# Isolated-dense edge shift of absorber lines written at one dose

I want the edge displacement $d$ of a wide exposed line when the process is sized at backscatter density $\rho_0$ and the same dose is then used at density $\rho$. The claim I derive twice is

$$\operatorname{erf}\!\left(\frac{d}{\alpha}\right)=2\eta(\rho-\rho_0),\qquad 2d\simeq 2\sqrt{\pi}\,\alpha\,\eta\,(\rho-\rho_0)\ \text{ for small shifts.}$$

Here $d>0$ means that the edge moves outward, away from the exposed line, and $2d$ is the width error.

## Model and conventions

I treat a model EUV mask written at 50 kV. The resist is negative: it stays where the deposited energy density reaches a threshold $E_{\rm th}$, and the remaining resist is copied into the absorber with no further change of width. An exposed line therefore becomes an absorber line.

The pattern is $P=1$ where the beam writes and $P=0$ elsewhere, with one dose $D$ on all written areas. The deposited energy is proportional to $D$ times the convolution of $P$ with

$$f(r)=\frac{1}{1+\eta}\left[\frac{e^{-r^2/\alpha^2}}{\pi\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\pi\beta^2}\right].$$

Each Gaussian has unit integral over the plane, so $f$ does too. The forward range $\alpha$ and the backscatter range $\beta$ are the radii at which the respective Gaussian has fallen to $1/e$. The number $\eta$ is the ratio of backscattered to forward deposited energy.

I multiply the energy by the constant $(1+\eta)/D$, with the proportionality constant absorbed in the unit of energy, and work with the relative exposure

$$J=P*G_\alpha+\eta\,P*G_\beta,\qquad G_a(r)=\frac{e^{-r^2/a^2}}{\pi a^2}.$$

The backscatter density is $\rho=P*G_\beta$, taken at the design edge. It is the written area fraction weighted by the backscatter Gaussian, it includes the line itself, and it lies between 0 and 1.

For numbers I take lines of width $w=$ 200 nm, either isolated or in a wide grating with spaces of the same width. The assumed parameters are $\alpha=$ 30 nm, $\beta=$ 9000 nm and $\eta=$ 0.5. All numerical results below belong to this model.

I put $x=0$ at the right-hand design edge. The line fills $-w<x<0$ and is long in $y$.

## Route 1: convolve, then compare two threshold conditions

**Forward part.** The $y$ integral of $G_\alpha$ leaves a one-dimensional Gaussian:

$$\int_{-\infty}^{\infty}\frac{e^{-(x^2+y^2)/\alpha^2}}{\pi\alpha^2}\,dy=\frac{e^{-x^2/\alpha^2}}{\alpha\sqrt{\pi}}.$$

For a single line I substitute $t=(x-x')/\alpha$ and get

$$A(x)=\int_{-w}^{0}\frac{e^{-(x-x')^2/\alpha^2}}{\alpha\sqrt\pi}\,dx'=\frac12\left[\operatorname{erf}\frac{x+w}{\alpha}-\operatorname{erf}\frac{x}{\alpha}\right].$$

"Wide" means $w\gg\alpha$. Then the first error function is replaced by 1:

$$A(x)=\frac12\left[1-\operatorname{erf}\frac{x}{\alpha}\right].$$

This is the forward image of the filled half-plane $x<0$. I can bound the replacement for the isolated line and the grating together. Both patterns coincide with the half-plane for $|x'|<w$. Beyond that, the half-plane has too much written area on the left and may have too little on the right. These two errors have opposite signs, so for $|x|\le|d|$ the net error of $A$ is at most

$$\frac12\operatorname{erfc}\frac{w-|d|}{\alpha}.$$

With the shift found below, this bound is 8.7 × 10⁻¹⁹.

**Backscatter part.** The same integral with $\beta$ in place of $\alpha$ gives, for the isolated line,

$$\rho_{\rm iso}(x)=\frac12\left[\operatorname{erf}\frac{x+w}{\beta}-\operatorname{erf}\frac{x}{\beta}\right],\qquad \rho_{\rm iso}(0)=\frac12\operatorname{erf}\frac{w}{\beta}.$$

The value at the edge is 0.0125. Its derivative is

$$\rho_{\rm iso}'(x)=\frac{e^{-(x+w)^2/\beta^2}-e^{-x^2/\beta^2}}{\beta\sqrt\pi}.$$

This is a difference of two numbers between 0 and $1/(\beta\sqrt\pi)$, so its magnitude is at most $1/(\beta\sqrt\pi)$. Across the displacement the density therefore changes by at most $|d|/(\beta\sqrt\pi)$, which is 8.7 × 10⁻⁴ here. I hold $\rho$ at its edge value.

For the dense line no integral is needed. About any edge of a grating with equal lines and spaces, $P(-x)=1-P(x)$. The Gaussian is even and has unit integral, so convolution gives $\rho(-x)=1-\rho(x)$. At $x=0$ this yields $\rho_{\rm dense}=1/2$.

**Threshold at the sizing density.** Near the edge the relative exposure is

$$J(x)=\frac12\left[1-\operatorname{erf}\frac{x}{\alpha}\right]+\eta\rho.$$

Sizing at $\rho_0$ means that the contour lies at $x=0$ when $\rho=\rho_0$. Since $\operatorname{erf}0=0$, the threshold is

$$J_{\rm th}=\frac12+\eta\rho_0.$$

**Threshold at the new density.** The dose and the resist are unchanged, so $J_{\rm th}$ keeps its value. The contour at density $\rho$ lies at $x=d$ with

$$\frac12\left[1-\operatorname{erf}\frac d\alpha\right]+\eta\rho=\frac12+\eta\rho_0.$$

The halves cancel. Multiplying by 2 and rearranging gives

$$\operatorname{erf}\frac d\alpha=2\eta(\rho-\rho_0).$$

The error function rises strictly from $-1$ to $1$. There is hence one real $d$ when $|2\eta(\rho-\rho_0)|<1$ and none otherwise. The two failures have a direct reading:

- If $2\eta(\rho-\rho_0)\ge1$, then $\eta\rho\ge J_{\rm th}$. The background alone reaches the threshold, and the space beside the line keeps its resist.
- If $2\eta(\rho-\rho_0)\le-1$, then $1+\eta\rho\le J_{\rm th}$. The exposure near the edge stays below the threshold, and no contour forms there.

For sizing at $\rho_0=1/2$, the difference $|\rho-\rho_0|$ is at most $1/2$. The left side of the existence condition is then at most $\eta$, so $\eta<1$ suffices for a solution.

**Small shifts.** I write $q=2\eta(\rho-\rho_0)$ and $s=d/\alpha$. The series of the error function is

$$q=\frac{2}{\sqrt\pi}\left(s-\frac{s^3}{3}+\dots\right).$$

To first order $s=\sqrt\pi\,q/2$. Putting this into the cubic term gives

$$s=\frac{\sqrt\pi}{2}\,q+\frac{\pi^{3/2}}{24}\,q^3+\dots$$

The line and its surroundings are mirror symmetric about the line centre, so both edges see the same $\rho$ and move by the same $d$. The width error is

$$2d=2\sqrt\pi\,\alpha\,\eta(\rho-\rho_0)\left[1+\frac{\pi}{3}\eta^2(\rho-\rho_0)^2+\dots\right].$$

The leading term is the stated small-shift result.

The full and linear width errors nearly coincide for small shifts, but the full one steepens as $2\eta(\rho-\rho_0)$ approaches either limit of existence, $-1$ or $1$. Both are plotted against this combination for $\alpha=$ 30 nm. The vertical line marks the isolated line with $\eta=$ 0.5, sized at $\rho_0=1/2$, where the two curves have visibly separated.

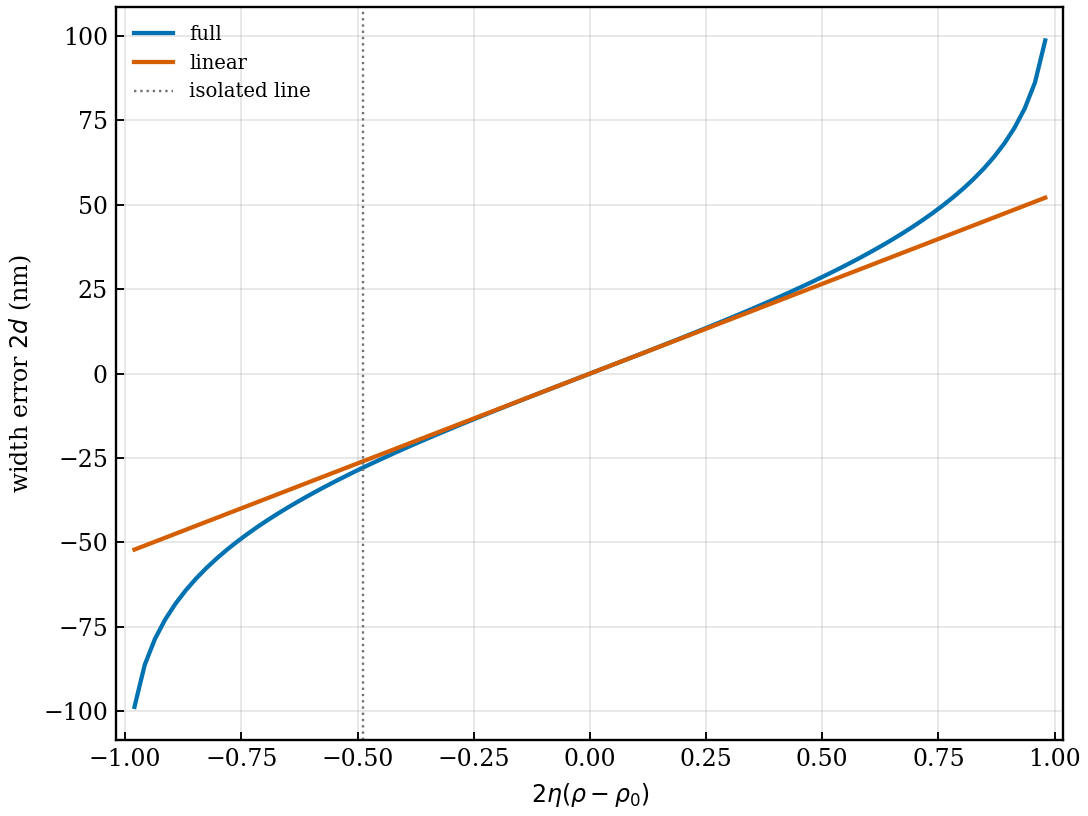

**Numbers.** I size on the dense lines, $\rho_0=1/2$, and write at the same dose. The rows with densities $1/4$ and $3/4$ stand for lines of the same width in symmetric surroundings that produce those edge densities.

| $\rho$ at the edge | $2\eta(\rho-\rho_0)$ | $d$ (nm) | width error $2d$ (nm) | linear width error (nm) |
|---|---|---|---|---|
| 0.0125 (isolated) | −0.487 | −13.9 | −27.8 | −25.9 |
| 1/4 | −0.250 | −6.76 | −13.5 | −13.3 |
| 1/2 (dense) | 0 | 0 | 0 | 0 |
| 3/4 | 0.250 | 6.76 | 13.5 | 13.3 |

The isolated line receives less backscattered energy than the dense one and prints narrower, with a width of 172 nm. Adding the cubic term to its linear width error gives −27.5 nm.

If I size on the isolated line instead, $\rho-\rho_0$ changes sign. Because the error function is odd, the dense line then becomes wider by 27.8 nm.

As a check on the two replacements, I solve the threshold condition for the isolated line again with its finite width and with $\rho_{\rm iso}(x)$ left free to vary. This gives $d=$ −13.9 nm, a relative difference of 9 × 10⁻⁷ from the tabulated shift.

## Route 2: diffuse the pattern, then follow the contour

Here I obtain the image slope from a differential equation and let the background change continuously. The contour then obeys an equation of motion in the density.

**Blur as diffusion.** The Fourier transform of $G_a$ is $e^{-k^2a^2/4}$. The diffusion equation

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial x^2}$$

multiplies each Fourier component by $e^{-k^2\tau}$. Blurring a pattern with $G_a$ is therefore the same as letting it diffuse for a time $\tau=a^2/4$, where $\tau$ has the dimension of length squared. The forward image is the pattern at $\tau=\alpha^2/4$, and the backscatter density is the pattern at $\tau=\beta^2/4$.

**Slope of the forward image.** Near the edge of a wide line I start from a step, $u=1$ for $x<0$ and $u=0$ for $x>0$. If $u(x,\tau)$ is a solution, so is $u(cx,c^2\tau)$ for any $c>0$, and both start from the same step. Bounded solutions with given initial data are unique, so the two agree. Hence $u$ depends on a single variable:

$$u=F(s),\qquad s=\frac{x}{2\sqrt\tau}.$$

The derivatives are

$$\frac{\partial u}{\partial\tau}=-\frac{s}{2\tau}F'(s),\qquad \frac{\partial^2u}{\partial x^2}=\frac{1}{4\tau}F''(s).$$

The diffusion equation becomes $F''=-2sF'$, which integrates to $F'=-Ce^{-s^2}$. The total drop from $F(-\infty)=1$ to $F(\infty)=0$ requires $C\sqrt\pi=1$.

At $\tau=\alpha^2/4$ the variable is $s=x/\alpha$. The downward slope of the forward image is thus

$$g(x)=-\frac{\partial u}{\partial x}=\frac{e^{-x^2/\alpha^2}}{\alpha\sqrt\pi}.$$

**Background.** A grating of period $2w$ has a mean value and harmonics with $k_n=\pi n/w$. For equal lines and spaces the mean is $1/2$, and diffusion leaves it unchanged. After $\tau=\beta^2/4$ the harmonic $n$ is multiplied by

$$\exp\!\left(-\frac{\pi^2n^2\beta^2}{4w^2}\right).$$

For $n=1$ the magnitude of the exponent is 5000 in the model. I therefore take the dense background as the constant $1/2$.

The isolated line is the difference of two steps, one with its edge at $0$ and one with its edge at $-w$. By linearity its diffused density at $x=0$ is

$$F(0)-F\!\left(\frac w\beta\right)=\frac1{\sqrt\pi}\int_0^{w/\beta}e^{-t^2}\,dt=\frac12\operatorname{erf}\frac w\beta.$$

**Equation of motion of the contour.** I introduce a family of images with background density $\lambda$, which runs from $\rho_0$ to $\rho$:

$$J(x,\lambda)=u(x)+\eta\lambda.$$

The contour $X(\lambda)$ keeps $J$ at the fixed threshold, and sizing gives $X(\rho_0)=0$. Differentiating $J(X(\lambda),\lambda)=J_{\rm th}$ with respect to $\lambda$ gives

$$-g(X)\,\frac{dX}{d\lambda}+\eta=0,\qquad \frac{dX}{d\lambda}=\frac{\eta}{g(X)}=\sqrt\pi\,\alpha\,\eta\,e^{X^2/\alpha^2}.$$

The value of the threshold has dropped out. The right side is positive, so a higher density moves the edge outward.

**Integration.** I separate the variables and integrate from the sizing state to the final state, where $X(\rho)=d$:

$$\int_0^d e^{-X^2/\alpha^2}\,dX=\sqrt\pi\,\alpha\,\eta\int_{\rho_0}^{\rho}d\lambda.$$

The left side equals $\tfrac12\sqrt\pi\,\alpha\operatorname{erf}(d/\alpha)$. Dividing by $\tfrac12\sqrt\pi\,\alpha$ gives

$$\operatorname{erf}\frac d\alpha=2\eta(\rho-\rho_0).$$

**Small shifts.** At the sizing state the contour velocity is $\sqrt\pi\,\alpha\eta$. To first order in the density difference, $d=\sqrt\pi\,\alpha\eta(\rho-\rho_0)$. The two mirror-related edges together change the width by

$$2d=2\sqrt\pi\,\alpha\,\eta\,(\rho-\rho_0).$$

The equation of motion also fixes the sign of the linearisation error. Since $e^{X^2/\alpha^2}>1$ for $X\ne0$, the contour moves faster once it has left the design edge. The magnitude of the full shift is therefore larger than that of the linear one for every nonzero density difference with a solution. For the isolated line the ratio of full to linear width error is 1.07.

## What each route assumes

Both routes share these premises:

- Deposited energy is linear in dose and adds over the pattern, with a forward and a backscatter Gaussian in the convention $e^{-r^2/a^2}$.
- One dose and one energy threshold apply at both densities, and the resist contour is transferred without bias.
- The line and the adjacent space are wide compared with $\alpha$, so the forward image near the edge is that of a half-plane.
- The density $\rho$ is held constant over the displacement $d$.
- Both edges of the line have the same $\rho$. This turns the edge shift $d$ into the width error $2d$.
- The condition $|2\eta(\rho-\rho_0)|<1$ holds. The linear formula further takes $\pi\eta^2(\rho-\rho_0)^2/3\ll1$.

**Route 1** uses the explicit convolution integral and compares two end states. It needs no path between them. Its inversion rests on the error function being strictly increasing.

**Route 2** uses the equivalence of Gaussian blur and diffusion, and the uniqueness of bounded solutions. It also needs a contour with nonzero slope at each intermediate density $\lambda$. The shared condition supplies this, because $|2\eta(\lambda-\rho_0)|$ does not exceed its final value on the way and $g$ is positive at every finite $x$.

The Gaussian form of the forward blur enters Route 2 through $g$ alone. For another forward image with a continuous positive slope $g$, the same separation of variables gives

$$\int_0^d g(X)\,dX=\eta(\rho-\rho_0),\qquad 2d\simeq\frac{2\eta(\rho-\rho_0)}{g(0)}.$$

Inserting $g(0)=1/(\alpha\sqrt\pi)$ returns the factor $2\sqrt\pi\,\alpha\eta$.